A model alloy has five species in equal overall amounts, and unlike neighbours repel. In mean-field theory, a phase rich in one species has order parameter $m$, the rich fraction minus that of each other species. Stationary states satisfy $L(m)=Km$, with $L(m)=\ln[(1+4m)/(1-m)]$, $K=J/k_BT$ and $J=0.240$ eV. Here the equation is solved by iteration.

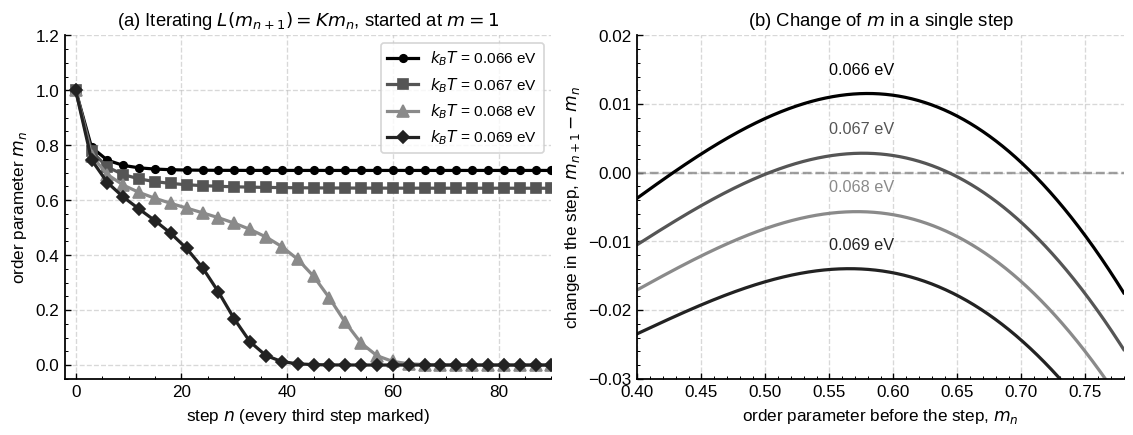

**1. The 0.067 eV curve in (b) has two zeros. Which one sets the plateau in (a)?**

The right-hand one. Beyond it the change is negative, and just to its left positive, so iterates are driven towards it from both sides. The left-hand zero repels them. Compare the right-hand zero with the height of the squares' plateau.

**2. At what temperature does the rich state cease to exist?**

When the summit in (b) touches zero. The summits lie near $+0.003$ at 0.067 eV and $-0.006$ at 0.068 eV. Linear interpolation gives

$$k_BT_s\approx0.067+0.001\times\frac{0.003}{0.009}\approx0.0673\ \text{eV}.$$

This is a limit of metastability. The equilibrium transition is at 0.0649 eV, so even the two plateaus in (a) are only local free-energy minima. The value of $m$ at which the rich state vanishes can be read beneath the summits.

**3. Roughly how many steps would a run at 0.0675 eV need to fall from $m=1$ to $m=0.2$?**

Near a summit at $m_s$ lying a distance $h$ below zero, the change per step is about $-[h+c(m-m_s)^2]$. Treating $n$ as continuous, the passage takes

$$\Delta n\approx\int_{-\infty}^{\infty}\frac{du}{h+cu^2}=\frac{\pi}{\sqrt{hc}}.$$

The curvature $c$ barely differs between neighbouring curves. Midway between 0.067 and 0.068 eV, $h\approx0.0015$, a quarter of its value at 0.068 eV, so the passage takes twice as long. Find where the triangles in (a) cross $m=0.2$ and double that count: about 100 steps. These are solver iterations, not physical time, but their slowing locates the vanished state.